# The grand canonical fluctuation catastrophe

## Occupation statistics of a single state

Consider non-interacting bosons with one internal state, in equilibrium at temperature $T$, and write $\beta=1/k_BT$. The single-particle states $k$ have energies $\varepsilon_k$, measured from a non-degenerate ground state with $\varepsilon_0=0$. The fluctuating occupation numbers are $n_k$ and their sum is $\hat N$. The grand canonical means are $N_k$ and $N$, and $\delta N=(\operatorname{var}\hat N)^{1/2}$. A prime restricts a total to the excited states, so that $\hat N=n_0+\hat N'$.

In the grand canonical ensemble with chemical potential $\mu<0$ and fugacity $z=e^{\beta\mu}$, a configuration $\{n_k\}$ has the weight $\prod_k x_k^{n_k}$, where $x_k=ze^{-\beta\varepsilon_k}$. Because the weight factorises, the occupations are independent. Normalising each factor with the geometric series gives

$$P(n_k)=(1-x_k)\,x_k^{n_k},\qquad n_k=0,1,2,\dots \tag{1}$$

The same series yields the generating function

$$\langle s^{n_k}\rangle=\frac{1-x_k}{1-x_ks}=\frac{1}{1+N_k(1-s)},\qquad N_k=\frac{x_k}{1-x_k}. \tag{2}$$

Its first derivative at $s=1$ confirms that $N_k$ is the mean. The second derivative gives

$$\langle n_k(n_k-1)\rangle=2N_k^2,\qquad \operatorname{var}n_k=N_k(N_k+1). \tag{3}$$

For the ground state $x_0=z$ and $N_0=z/(1-z)$. However large $N_0$ is, the most probable value of $n_0$ is zero and its standard deviation exceeds its mean. Variances of independent variables add, so

$$\operatorname{var}\hat N=N_0(N_0+1)+\operatorname{var}\hat N'. \tag{4}$$

## The uniform gas

Let particles of mass $m$ occupy a periodic cube of volume $V=L^3$. The wave vectors are $\mathbf k=2\pi\mathbf l/L$ with integer vectors $\mathbf l$, and

$$\beta\varepsilon_k=\frac{\lambda^2k^2}{4\pi}=\frac{\pi\lambda^2 l^2}{L^2},\qquad \lambda=\frac{h}{\sqrt{2\pi mk_BT}}.$$

The thermodynamic limit is $V\to\infty$ at fixed $T$ and fixed mean density $\rho=N/V$.

For an excited state $N_k\le 1/\beta\varepsilon_k\propto k^{-2}$. This bound is integrable at the origin in three dimensions, so the sum over excited states tends to an integral. Expanding $N_k=\sum_{j\ge1}x_k^j$ and doing the Gaussian integrals,

$$\frac{N'}{V}\to\int\frac{d^3k}{(2\pi)^3}\sum_{j=1}^\infty z^je^{-j\lambda^2k^2/4\pi}=\frac1{\lambda^3}\sum_{j=1}^\infty\frac{z^j}{j^{3/2}}\le\frac{\zeta(3/2)}{\lambda^3}\equiv\rho_c. \tag{5}$$

If $\rho<\rho_c$, the fugacity has a limit below one. Since $N_k+1\le N_0+1=1/(1-z)$, equation (3) gives $\operatorname{var}\hat N\le N/(1-z)$, and $\delta N/N$ vanishes at least as fast as $N^{-1/2}$.

If $\rho>\rho_c$, the excited states cannot hold all the particles, and $N_0$ must grow in proportion to $V$. Then $1-z=1/(N_0+1)\to0$, the excited density tends to $\rho_c$, and

$$\frac{N_0}{V}\to\rho_0\equiv\rho-\rho_c,\qquad \frac{N_0}{N}\to f\equiv\frac{\rho_0}{\rho}=1-\left(\frac{T}{T_c}\right)^{3/2}.$$

Here $T_c$ is the temperature at which $\rho_c=\rho$, and the last equality uses $\rho_c\propto T^{3/2}$. From now on the uniform gas is taken to have $\rho>\rho_c$.

To evaluate (4) we need a bound on $\operatorname{var}\hat N'$. The distributions (1) of the excited states remain normalisable at $z=1$; denote averages in that product distribution by a star, and the mean and variance of $\hat N'$ in it by $N'_*$ and $\sigma_*^2$. Each term $N_k(N_k+1)$ increases with $z$, and $\sinh t\ge t$ for $t\ge0$. Hence

$$\operatorname{var}\hat N'\le\sigma_*^2=\sum_{\mathbf k\ne0}\frac{1}{4\sinh^2(\beta\varepsilon_k/2)}\le\frac{1}{\pi^2}\left(\frac{L}{\lambda}\right)^4\sum_{\mathbf l\neq0}\frac1{l^4}. \tag{6}$$

The lattice sum converges, as does $\int_1^\infty l^2\,dl/l^4$. Thus $\sigma_*^2=O(V^{4/3})$, while the first term of (4) grows as $V^2$. Dividing (4) by $N^2$,

$$\left(\frac{\delta N}{N}\right)^2=\left(\frac{N_0}{N}\right)^2+O(V^{-2/3}),\qquad\text{so that}\qquad \boxed{\frac{\delta N}{N}\to f.} \tag{7}$$

The relative fluctuation of the particle number survives the thermodynamic limit and equals the condensate fraction. This is the grand canonical fluctuation catastrophe.

## The Kac density

The whole distribution of the fluctuating density $\nu=\hat N/V$ follows from its Laplace transform, which by independence is the product of a ground-state factor and an excited-state factor. Putting $s=e^{-t/V}$ in (2), with $t\ge0$,

$$\langle e^{-tn_0/V}\rangle=\frac{1}{1+N_0(1-e^{-t/V})}\to\frac1{1+t\rho_0}.$$

By (5) and (6), $\hat N'/V$ has a mean tending to $\rho_c$ and a variance tending to zero, so its factor tends to $e^{-t\rho_c}$. Therefore

$$\langle e^{-t\nu}\rangle\to\frac{e^{-t\rho_c}}{1+t\rho_0}.$$

Direct integration shows that the right side is the transform of

$$\boxed{K(\nu)=\frac{\Theta(\nu-\rho_c)}{\rho_0}\exp\left(-\frac{\nu-\rho_c}{\rho_0}\right),} \tag{8}$$

where $\Theta$ is the unit step. By the continuity theorem for Laplace transforms of probability distributions, $K$ is the limiting distribution of $\nu$. It is called the Kac density. The density is exponentially distributed above $\rho_c$, with mean $\rho_c+\rho_0=\rho$ and variance $\rho_0^2$, in agreement with (7).

## The canonical ensemble

Now fix $\hat N=N$, and label averages by the subscript c. A configuration is specified by its excited occupations, because $n_0=N-\hat N'$. The ground state contributes no energy, so the weight is $\prod_{k\ne0}e^{-\beta\varepsilon_kn_k}$ if $\hat N'\le N$ and zero otherwise. The canonical distribution is therefore the starred distribution conditioned on $\hat N'\le N$.

Let $P_*$ be the starred probability of this condition. For $N-N'_*>\sigma_*$, Chebyshev's inequality gives

$$P_*\ge1-\frac{\sigma_*^2}{(N-N'_*)^2}>0.$$

Conditioning removes some configurations and divides the probabilities of the others by $P_*$. Any non-negative function $B$ of the excited occupations thus obeys

$$\langle B\rangle_c\le\langle B\rangle_*/P_*. \tag{9}$$

Choose $B=(\hat N'-N'_*)^2$. A variance cannot exceed the mean square deviation from any constant, so

$$\operatorname{var}_c n_0=\operatorname{var}_c\hat N'\le\frac{\sigma_*^2}{1-\sigma_*^2/(N-N'_*)^2}. \tag{10}$$

This bound holds for any spectrum with finite $N'_*$ and $\sigma_*$ that meets the stated inequality.

In the uniform gas $(N-N'_*)/V\to\rho_0$ and $\sigma_*^2/V^2\to0$, so $P_*\to1$. By (9), $\hat N'/V\to\rho_c$ and $n_0/V\to\rho_0$ in mean square. The two ensembles give the same condensate fraction, but the relative fluctuation of $n_0$ tends to one in the grand canonical ensemble and to zero in the canonical ensemble.

## Pair correlations

The difference also appears in local quantities. With annihilation operators $b_{\mathbf k}$ and the field $\psi(\mathbf r)=V^{-1/2}\sum_{\mathbf k}b_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}$, define

$$g_1(\mathbf r)=\frac{\langle\psi^\dagger(0)\psi(\mathbf r)\rangle}{\rho},\qquad g_2(\mathbf r)=\frac{\langle\psi^\dagger(0)\psi^\dagger(\mathbf r)\psi(\mathbf r)\psi(0)\rangle}{\rho^2}.$$

A value at $r=\infty$ means that $V\to\infty$ is taken first.

Both ensembles are diagonal in the occupation numbers. A product of four mode operators therefore contributes when it restores the particles it removes. Two particles taken from different modes can be restored in a direct or an exchanged order, and two taken from one mode give $n_k(n_k-1)$:

$$N^2g_2(\mathbf r)=\sum_{\mathbf k\ne\mathbf q}\langle n_kn_q\rangle\left[1+e^{i(\mathbf k-\mathbf q)\cdot\mathbf r}\right]+\sum_{\mathbf k}\langle n_k(n_k-1)\rangle. \tag{11}$$

**Grand canonical ensemble.** Independence gives $\langle n_kn_q\rangle=N_kN_q$ for different modes. By (3) the last sum is $\sum_{\mathbf k}2N_k^2$, which supplies the terms $\mathbf k=\mathbf q$ missing from the double sum. Since $g_1=N^{-1}\sum_{\mathbf k}N_ke^{i\mathbf k\cdot\mathbf r}$ is real by the symmetry $\mathbf k\to-\mathbf k$,

$$g_2(\mathbf r)=1+g_1(\mathbf r)^2. \tag{12}$$

Separating the ground state and repeating the Gaussian integrals of (5) with the factor $e^{i\mathbf k\cdot\mathbf r}$ gives, in the thermodynamic limit,

$$g_1(r)=\frac{\rho_0+w(r)}{\rho},\qquad w(r)=\frac1{\lambda^3}\sum_{j=1}^\infty\frac{e^{-\pi r^2/j\lambda^2}}{j^{3/2}}. \tag{13}$$

At the origin $w=\rho_c$. As $r\to\infty$ each term vanishes while remaining below the corresponding term of a convergent series, so $w\to0$. Hence $g_1(0)=1$ and $g_1(\infty)=f$.

**Canonical ensemble.** Introduce $A=\sum_{\mathbf k}n_ke^{i\mathbf k\cdot\mathbf r}$. Completing the double sum in (11) adds $2\sum_{\mathbf k}n_k^2$, which must be subtracted again:

$$N^2g_2(\mathbf r)=N^2+\langle|A|^2\rangle_c-\sum_{\mathbf k}\langle n_k(n_k+1)\rangle_c. \tag{14}$$

In the starred distribution the excited part $A'$ satisfies $\langle A'\rangle_*/V\to w(r)$. Its mean square deviation is $\sigma_*^2$, because the modes are independent and the phase factors have unit modulus. By (9), $A'/V\to w(r)$ in mean square in the canonical ensemble too. Adding $n_0/V$ gives $A/V\to\rho_0+w(r)$, so $g_1$ has the same limit (13), and $\langle|A|^2\rangle_c/N^2\to g_1^2$.

In the last sum of (14), equation (3) gives $\langle n_k(n_k+1)\rangle_*=2\operatorname{var}_*n_k$ for each excited mode. By (9) these modes together contribute at most $2\sigma_*^2/P_*$, which vanishes on division by $N^2$. The ground-state term, divided by $N^2$, tends to $f^2$. Thus

$$g_2(r)=1+g_1(r)^2-f^2. \tag{15}$$

Equations (12) and (15) have the following limiting values.

| Ensemble | $g_2(0)$ | $g_2(\infty)$ |
|---|---|---|
| Grand canonical | $2$ | $1+f^2$ |
| Canonical | $2-f^2$ | $1$ |

The two functions differ by $f^2$ at every separation, and the Kac density accounts for this constant. The grand canonical ensemble is a mixture of canonical ensembles of different densities. At density $\nu=\rho_c+u$, the unnormalised canonical pair function from (15) is $\nu^2+(u+w)^2-u^2=\nu^2+2uw+w^2$. Under (8) the mean of $u$ is $\rho_0$ and the mean of $\nu^2$ is $\rho^2+\rho_0^2$, so

$$\int d\nu\,K(\nu)\left(\nu^2+2uw+w^2\right)=\rho^2+(\rho_0+w)^2,$$

which is $\rho^2$ times (12). The excess correlation at infinite distance arises because both points share the same fluctuating overall density.

The separation $r$ runs from well below to far above the thermal wavelength $\lambda$ in the figure, which shows the pair functions (12) and (15) at the fixed condensate fraction $f=1/2$. Both fall most visibly around $r\sim\lambda$ and stay $f^2=1/4$ apart throughout. The canonical curve approaches the uncorrelated value $1$, whereas the grand canonical curve levels off at $1+f^2$.

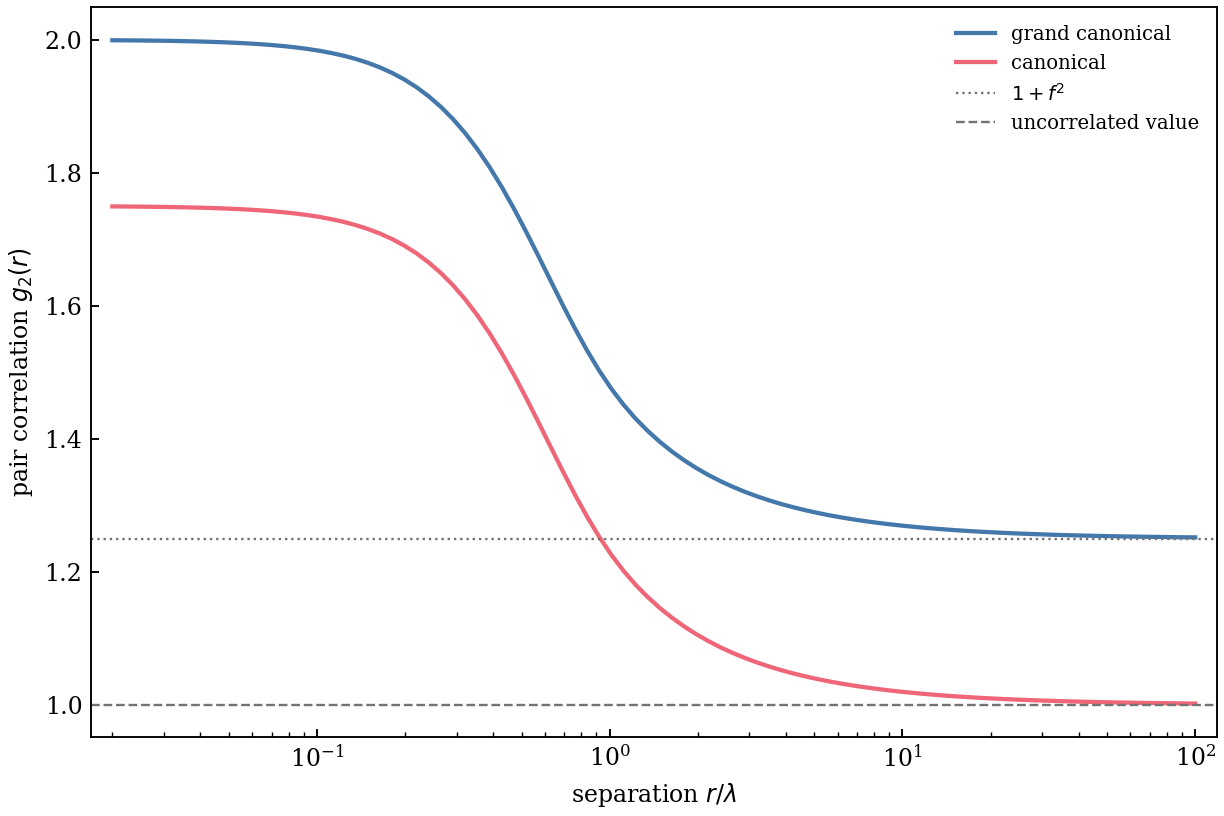

## Photons coupled to a molecular reservoir

The geometric law (1) presupposes a particle reservoir. To find the effect of its finite size, consider a model microcavity with these premises.

1. The photons have one longitudinal order and one polarisation, and do not interact. Their transverse modes are those of a two-dimensional isotropic oscillator, with energies $\hbar\omega_c+j\hbar\Omega$ and degeneracies $j+1$ for $j=0,1,2,\dots$ Thus $\varepsilon=j\hbar\Omega$.
2. The cavity contains $M$ independent molecules, distinguishable by position. Each has a ground and an excited electronic manifold, and the ratio of the excited to the ground partition function is $e^{-\beta E}$. The detuning is $\Delta=\hbar\omega_c-E$.
3. Absorption and emission convert a photon into a molecular excitation and back. The coupling energy is omitted and there are no losses, so the number $X$ of photons plus excited molecules is conserved.
4. The whole system is in equilibrium with a heat bath at temperature $T$.

With $\hat N$ photons present, the $X-\hat N$ excitations can be distributed over the molecules in $\binom{M}{X-\hat N}$ ways. After the constant factor $e^{-\beta EX}$ is dropped, a photon configuration has the weight

$$W(\hat N)\prod_ke^{-\beta\varepsilon_kn_k},\qquad W(\hat N)=\binom{M}{X-\hat N}e^{-\beta\Delta\hat N}. \tag{16}$$

Define a fugacity $z$ and an excited fraction $p$ by

$$\frac{p}{1-p}=ze^{\beta\Delta},\qquad X=N+pM, \tag{17}$$

where $N$ is the grand canonical mean photon number at that $z$. The sum $N+pM$ increases monotonically from zero to infinity as $z$ runs from zero to one, so each $X>0$ fixes one $z$. With $y=\hat N-N$, the ratio of successive weights is

$$\frac{W(\hat N+1)}{W(\hat N)}=e^{-\beta\Delta}\frac{X-\hat N}{M-X+\hat N+1}=z\,\frac{1-y/(pM)}{1+(y+1)/[(1-p)M]}. \tag{18}$$

Let $M$ and $X$ grow at fixed $z$. The ratio tends to $z$, so $W$ becomes proportional to $z^{\hat N}$ and (16) becomes the grand canonical weight. For $y\ge0$ the ratio is below $z$. The tail of the distribution is therefore bounded by a multiple of the grand canonical tail, and the moments converge as well.

To first order in $1/M$, the logarithm of (18) is $\ln z-(y+p)/M_{\rm eff}$, where $M_{\rm eff}=Mp(1-p)$. Summing these increments gives

$$\ln W=\text{const}+y\ln z-\frac{y^2-(1-2p)y}{2M_{\rm eff}}+O(M^{-2}). \tag{19}$$

The mean of a function $O(n_0)$ accordingly changes by $-\operatorname{cov}\!\left(O,\,y^2-(1-2p)y\right)/2M_{\rm eff}$, with the covariance taken in the grand canonical ensemble. The excited-mode part of $y$ is independent of $n_0$ and has zero mean, so $y$ may be replaced by $y_0=n_0-N_0$ in this covariance.

Introduce $D=z\,\partial/\partial z=N_0(N_0+1)\,\partial/\partial N_0$. Differentiating (1) gives $DP=y_0P$ and $D^2P=(y_0^2-\operatorname{var}n_0)P$. The two covariances are therefore $D\langle O\rangle$ and $D^2\langle O\rangle$, and to first order

$$\langle O\rangle_M=\langle O\rangle-\frac{D^2\langle O\rangle-(1-2p)D\langle O\rangle}{2M_{\rm eff}}.$$

Applying this to $\langle n_0\rangle=N_0$ and $\langle n_0(n_0-1)\rangle=2N_0^2$,

$$\langle n_0\rangle_M=N_0\left[1-\frac{(N_0+1)(N_0+p)}{M_{\rm eff}}\right],$$

$$\langle n_0(n_0-1)\rangle_M=2N_0^2\left[1-\frac{(N_0+1)(3N_0+1+2p)}{M_{\rm eff}}\right].$$

The single-mode counterpart of $g_2(0)$ is then

$$G\equiv\frac{\langle n_0(n_0-1)\rangle_M}{\langle n_0\rangle_M^2}=2\left[1-\frac{(N_0+1)^2}{M_{\rm eff}}\right]+O(M^{-2}). \tag{20}$$

The first-order correction to the geometric value $G=2$ is small when $M_{\rm eff}\gg(N_0+1)^2$. The order of limits matters. At fixed $M$ the photon number is confined to an interval of length $M$, so $\delta N\le M/2$ and the relative fluctuation vanishes as $X\to\infty$.

## Numerical illustration

Take the model cavity at $T$ = 300 K, with an assumed mode spacing $\hbar\Omega$ = 1 meV, an assumed detuning $\Delta$ = −50 meV and an assumed number of molecules $M$ = 10⁹. The results below belong to this model. Let $X$ be set so that $N_0$ = 1000, which corresponds to $z=N_0/(N_0+1)$ = 0.999001.

With $x_j=ze^{-j\beta\hbar\Omega}$, the excited modes have the grand canonical mean and variance

$$N'=\sum_{j=1}^\infty\frac{(j+1)x_j}{1-x_j},\qquad \operatorname{var}\hat N'=\sum_{j=1}^\infty\frac{(j+1)x_j}{(1-x_j)^2}.$$

These sums give a mean of 1181 excited photons with a standard deviation of 65.0. The total is $N$ = 2181, and the condensate fraction is $N_0/N$ = 0.458. Equation (4) gives $\delta N/N$ = 0.460, within one percent of the condensate fraction.

By (1), the probability that $n_0$ is at least a given integer $n$ is $z^n$. The ground mode therefore holds less than a tenth of its mean number with probability 0.0951, and at least twice its mean number with probability 0.135.

Equation (17) gives the excited fraction $p$ = 0.126, so that $M_{\rm eff}$ = 1.10 × 10⁸. The expansion parameter $(N_0+1)^2/M_{\rm eff}$ is 0.00909, and (20) gives $G$ = 1.98 to first order, within one percent of the geometric value.

For the same cavity with the photon number fixed at the integer nearest $N$, the sums at $z=1$ give $N'_*$ = 1186 and $\sigma_*$ = 65.7. By (10), the standard deviation of $n_0$ is then below 66 photons, against the grand canonical value $\sqrt{N_0(N_0+1)}$ = 1000.5 photons.